\section{Zero-order hot spot of a diffractive pupil shaper with depth error}
\label{app:zero-order}

A diffractive pupil shaper redirects an illumination beam into a prescribed distribution in the pupil of an illuminator. This appendix derives the fraction of the transmitted power that a uniform error of the relief depth leaves in the undiffracted order, and the irradiance of the on-axis pole which that power forms.

\subsection{Premises and conventions}

\emph{Optical model.} A monochromatic plane wave of vacuum wavelength $\lambda$ falls at normal incidence on a transparent relief of refractive index $n>1$, surrounded by a medium of index 1. The field is treated as a scalar with time dependence $\exp(-\mathrm{i}\omega t)$. The relief is treated as thin: at each point it multiplies the field by a phase factor set by the local height. Reflection and absorption are taken to be the same at all heights, so they drop out of every ratio to the transmitted power. All power fractions below are such ratios.

A height $h$ of material replaces an equal path in the surrounding medium. The optical path grows by $(n-1)h$, and the phase grows by
\begin{equation}
\phi=\frac{2\pi}{\lambda}(n-1)h .
\label{eq:phase-height}
\end{equation}

\emph{Relief.} The element has $M\ge 2$ levels, numbered $j=0,1,\dots,M-1$. Their design heights, measured from the lowest level, are
\begin{equation}
h_j=\frac{j\,\lambda}{M(n-1)} ,
\label{eq:design-height}
\end{equation}
which by Eq.~\eqref{eq:phase-height} gives the equally spaced design phases $\theta_j=2\pi j/M$. Each level covers the same total area.

\emph{Depth error.} The fabricated heights are $(1+e)h_j$, with one number $e$ for all levels and $|e|<1$. A positive $e$ means a relief that is too deep. The lateral layout is that of the design. The fabricated phases are therefore
\begin{equation}
\phi_j=(1+e)\theta_j=\frac{2\pi(1+e)j}{M} .
\label{eq:actual-phase}
\end{equation}

\emph{Periodicity and power.} The layout repeats with a rectangular cell of sides $a$ and $b$ and area $A=ab$. Propagation is paraxial, so the power carried by a diffraction order is proportional to the squared modulus of its amplitude, with the same factor for all orders.

\subsection{The undiffracted amplitude is an area average}

Let $t(x,y)=\exp[\mathrm{i}\phi(x,y)]$ be the transmission function of the fabricated element. Its periodicity permits the Fourier series
\begin{equation}
t(x,y)=\sum_{p,q}T_{pq}\,
\exp\!\left[2\pi\mathrm{i}\left(\frac{px}{a}+\frac{qy}{b}\right)\right],
\label{eq:fourier}
\end{equation}
where $p$ and $q$ run over all integers and
\begin{equation}
T_{pq}=\frac{1}{A}\int_{\text{cell}}t(x,y)\,
\exp\!\left[-2\pi\mathrm{i}\left(\frac{px}{a}+\frac{qy}{b}\right)\right]
\mathrm{d}x\,\mathrm{d}y .
\label{eq:coefficient}
\end{equation}
Each term of Eq.~\eqref{eq:fourier} is one diffraction order. Parseval's theorem, together with $|t|=1$, gives
\begin{equation}
\sum_{p,q}|T_{pq}|^2=\frac{1}{A}\int_{\text{cell}}|t|^2\,\mathrm{d}x\,\mathrm{d}y=1 .
\label{eq:parseval}
\end{equation}
Hence $|T_{pq}|^2$ is the fraction of the transmitted power in order $(p,q)$.

The term $p=q=0$ has no lateral phase variation and keeps the direction of the incident wave. A lens that maps propagation directions to positions in the pupil sends it to the pupil centre. Its power fraction is $\eta_0=|T_{00}|^2$. For $p=q=0$ the exponential in Eq.~\eqref{eq:coefficient} equals 1, and the integral is a sum over levels, each with area $A/M$:
\begin{equation}
T_{00}=\frac{1}{M}\sum_{j=0}^{M-1}\mathrm{e}^{\mathrm{i}\phi_j}
=\frac{1}{M}\sum_{j=0}^{M-1}r^{\,j},
\qquad
r=\exp\!\left[\frac{2\pi\mathrm{i}(1+e)}{M}\right].
\label{eq:phasor-sum}
\end{equation}
The arrangement of the levels within the cell has dropped out; their equal areas and their phases determine $\eta_0$.

\subsection{Evaluation of the sum}

From $|e|<1$ and $M\ge2$ it follows that $0<(1+e)/M<1$. Thus $r\ne1$, and the geometric sum is
\begin{equation}
\sum_{j=0}^{M-1}r^{\,j}=\frac{1-r^M}{1-r},
\qquad
r^M=\mathrm{e}^{2\pi\mathrm{i}(1+e)} .
\label{eq:geometric}
\end{equation}
For real $\alpha$, extracting half the phase gives
\begin{equation}
1-\mathrm{e}^{\mathrm{i}\alpha}
=\mathrm{e}^{\mathrm{i}\alpha/2}
\left(\mathrm{e}^{-\mathrm{i}\alpha/2}-\mathrm{e}^{\mathrm{i}\alpha/2}\right)
=-2\mathrm{i}\,\mathrm{e}^{\mathrm{i}\alpha/2}\sin\frac{\alpha}{2} .
\label{eq:half-phase}
\end{equation}
Applying this to the numerator with $\alpha=2\pi(1+e)$ and to the denominator with $\alpha=2\pi(1+e)/M$ yields
\begin{equation}
T_{00}=\frac{1}{M}\,
\exp\!\left[\mathrm{i}\pi(1+e)\frac{M-1}{M}\right]
\frac{\sin[\pi(1+e)]}{\sin[\pi(1+e)/M]} .
\label{eq:amplitude}
\end{equation}
The exponential has unit modulus, and $\sin(\pi+\pi e)=-\sin(\pi e)$. Taking the squared modulus gives the zero-order fraction
\begin{equation}
\boxed{\;
\eta_0=\frac{\sin^2(\pi e)}
{M^2\sin^2\!\left[\pi(1+e)/M\right]}
\;}
\label{eq:main}
\end{equation}
for $M\ge2$ and $|e|<1$. It vanishes at $e=0$, so the design itself has no undiffracted order.

\subsection{Special cases and the sign of the error}

For a binary element, $M=2$, the denominator of Eq.~\eqref{eq:main} is $4\sin^2(\pi/2+\pi e/2)=4\cos^2(\pi e/2)$. With $\sin(\pi e)=2\sin(\pi e/2)\cos(\pi e/2)$ this becomes
\begin{equation}
\eta_0=\sin^2\frac{\pi e}{2}\qquad(M=2).
\label{eq:binary}
\end{equation}

For fixed $M$ and $e\to0$, the numerator of Eq.~\eqref{eq:main} tends to $(\pi e)^2$ and the denominator to its value at $e=0$, so
\begin{equation}
\lim_{e\to0}\frac{\eta_0}{e^2}=\frac{\pi^2}{M^2\sin^2(\pi/M)} .
\label{eq:small-error}
\end{equation}
The coefficient is $\pi^2/4$ for two levels and $\pi^2/8$ for four.

For fixed $e$ and $M\to\infty$, $M\sin[\pi(1+e)/M]\to\pi(1+e)$, and therefore
\begin{equation}
\lim_{M\to\infty}\eta_0=\frac{\sin^2(\pi e)}{\pi^2(1+e)^2} .
\label{eq:continuous}
\end{equation}
This is also the squared modulus of $\int_0^1\exp[2\pi\mathrm{i}(1+e)u]\,\mathrm{d}u$, the average over a continuous, uniformly populated phase range.

To compare a relief that is too deep with one that is too shallow by the same fraction, take $0<e<1$. The numerator of Eq.~\eqref{eq:main} is the same for $e$ and $-e$. The sines in the denominators differ by
\begin{equation}
\sin\frac{\pi(1+e)}{M}-\sin\frac{\pi(1-e)}{M}
=2\cos\frac{\pi}{M}\,\sin\frac{\pi e}{M} .
\label{eq:asymmetry}
\end{equation}
Both sines on the left are positive. For $M>2$ the right-hand side is positive, so the shallow relief has the smaller denominator and the larger zero order. For $M=2$ the right-hand side vanishes, and the two signs of the error give the same $\eta_0$.

The binary curve is symmetric about $e=0$, whereas the curves for four levels and for $M\to\infty$ rise more steeply on the shallow side, $e<0$. They show $\eta_0$ against the relative depth error, from Eqs.~\eqref{eq:binary}, \eqref{eq:main} and~\eqref{eq:continuous}, respectively. With four levels, a relief too shallow by one fifth leaves 6.25\,\% of the transmitted power in the zero order, and one too deep by the same fraction leaves 3.30\,\%.

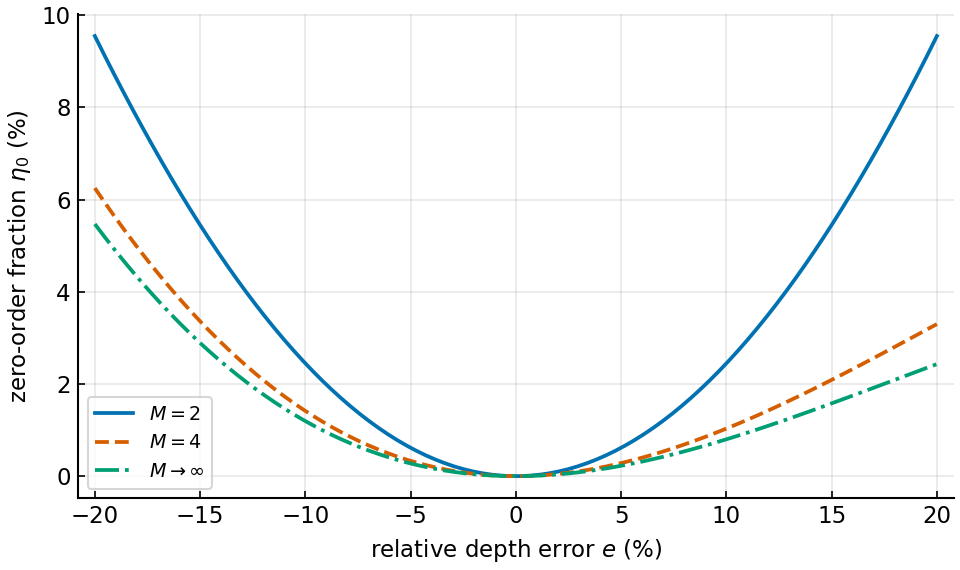

\subsection{Where the remaining power goes}

Let $g(x,y)$ be the design transmission function, with value $\mathrm{e}^{\mathrm{i}\theta_j}$ on level $j$. On the $M$ levels the fabricated transmission can be expanded in powers of $g$:
\begin{equation}
t=\sum_{k=0}^{M-1}c_k\,g^k,
\qquad
c_k=\frac{1}{M}\sum_{j=0}^{M-1}
\exp\!\left[\frac{2\pi\mathrm{i}j(1+e-k)}{M}\right].
\label{eq:harmonics}
\end{equation}
This is a discrete Fourier expansion. It rests on the orthogonality relation $M^{-1}\sum_j\exp[2\pi\mathrm{i}j(k-l)/M]=\delta_{kl}$ for $k$ and $l$ between 0 and $M-1$. The sum for $c_k$ has the form of Eq.~\eqref{eq:phasor-sum} with $1+e$ replaced by $1+e-k$. Since $k$ is an integer, $\sin^2[\pi(1+e-k)]=\sin^2(\pi e)$, and for $e\ne0$
\begin{equation}
|c_k|^2=\frac{\sin^2(\pi e)}{M^2\sin^2[\pi(1+e-k)/M]},
\qquad
\sum_{k=0}^{M-1}|c_k|^2=1 .
\label{eq:harmonic-power}
\end{equation}
The second relation is the discrete Parseval theorem for a function of unit modulus. The term $k=0$ reproduces Eq.~\eqref{eq:main}. The terms with $k\ge1$ have zero cell average, by the orthogonality relation with $l=0$, and put no power into the undiffracted order. The term $k=1$ is the designed field with its power multiplied by $|c_1|^2$.

For $M=2$ the expansion consists of the two terms $c_0+c_1g$, where
\begin{equation}
|c_0|^2=\sin^2\frac{\pi e}{2},\qquad
|c_1|^2=\cos^2\frac{\pi e}{2}\qquad(M=2).
\label{eq:binary-split}
\end{equation}
These two expressions also hold at $e=0$, where $t=g$. The constant $c_0$ contributes to order $(0,0)$ alone. Every other order therefore keeps its design power multiplied by the common factor $\cos^2(\pi e/2)$. A binary element with depth error produces the designed pupil pattern, uniformly dimmed, plus an on-axis pole.

\subsection{Irradiance of the on-axis pole}

The incident beam is now taken as an incoherent superposition of plane waves whose directions fill a small cone uniformly. The same function $t$ is applied to each of them. Pupil positions are measured in units of the pupil radius, and the cone maps to a disc of radius $\sigma_0$. Each plane wave shifts the whole pattern of orders by its own pupil coordinate, so the zero order fills this disc uniformly.

Let the designed pattern be an annulus with inner radius $\sigma_1>\sigma_0$ and outer radius $\sigma_2$. These radii include the blur by the source cone. Let $\kappa$ be the fraction of the power of the designed field that falls within the annulus. For a binary element with transmitted power $P$, the zero order brings $P\sin^2(\pi e/2)$ to the disc, and the annulus receives $\kappa P\cos^2(\pi e/2)$. Dividing each power by its area gives the ratio of the zero-order irradiance to the mean irradiance of the annulus:
\begin{equation}
\Gamma=
\frac{\sin^2(\pi e/2)/(\pi\sigma_0^2)}
{\kappa\cos^2(\pi e/2)/[\pi(\sigma_2^2-\sigma_1^2)]}
=\frac{\sigma_2^2-\sigma_1^2}{\kappa\,\sigma_0^2}\,
\tan^2\frac{\pi e}{2} .
\label{eq:contrast}
\end{equation}
The area ratio multiplies the power ratio, so a small power fraction can form a bright pole. Setting $\Gamma=1$ and solving for the positive error gives
\begin{equation}
e_1=\frac{2}{\pi}\arctan\!\left(
\sigma_0\sqrt{\frac{\kappa}{\sigma_2^2-\sigma_1^2}}\right).
\label{eq:threshold}
\end{equation}
On $0<e<1$ the tangent in Eq.~\eqref{eq:contrast} increases with $e$. Errors above $e_1$ therefore make the pole brighter than the mean of the annulus.

\subsection{Numerical illustration}

Consider a model of a binary fused-silica element at $\lambda=248$~nm with a depth error of 3\%. The refractive index is assumed to be $n=1.5$. The pupil geometry is also assumed: $\sigma_0=0.03$, $\sigma_1=0.6$, $\sigma_2=0.9$ and $\kappa=0.8$.

Equation~\eqref{eq:design-height} with $M=2$ and $j=1$ gives a design depth of 248~nm, so the depth error is 7.44~nm. The step phase departs from $\pi$ by $\pi e$, which is 5.4 degrees. Equation~\eqref{eq:binary} then gives
\begin{equation}
\eta_0=\sin^2\frac{\pi e}{2}=0.222\,\% .
\label{eq:number-fraction}
\end{equation}
This fraction follows from the given depth error and does not depend on the assumed index or pupil geometry.

For the assumed geometry, Eq.~\eqref{eq:contrast} gives $\Gamma=1.39$, and Eq.~\eqref{eq:threshold} gives $e_1=2.55\,\%$. The depth error exceeds this threshold: in the model, the undiffracted order forms an on-axis pole brighter than the mean of the annulus while carrying 0.222\,\% of the transmitted power.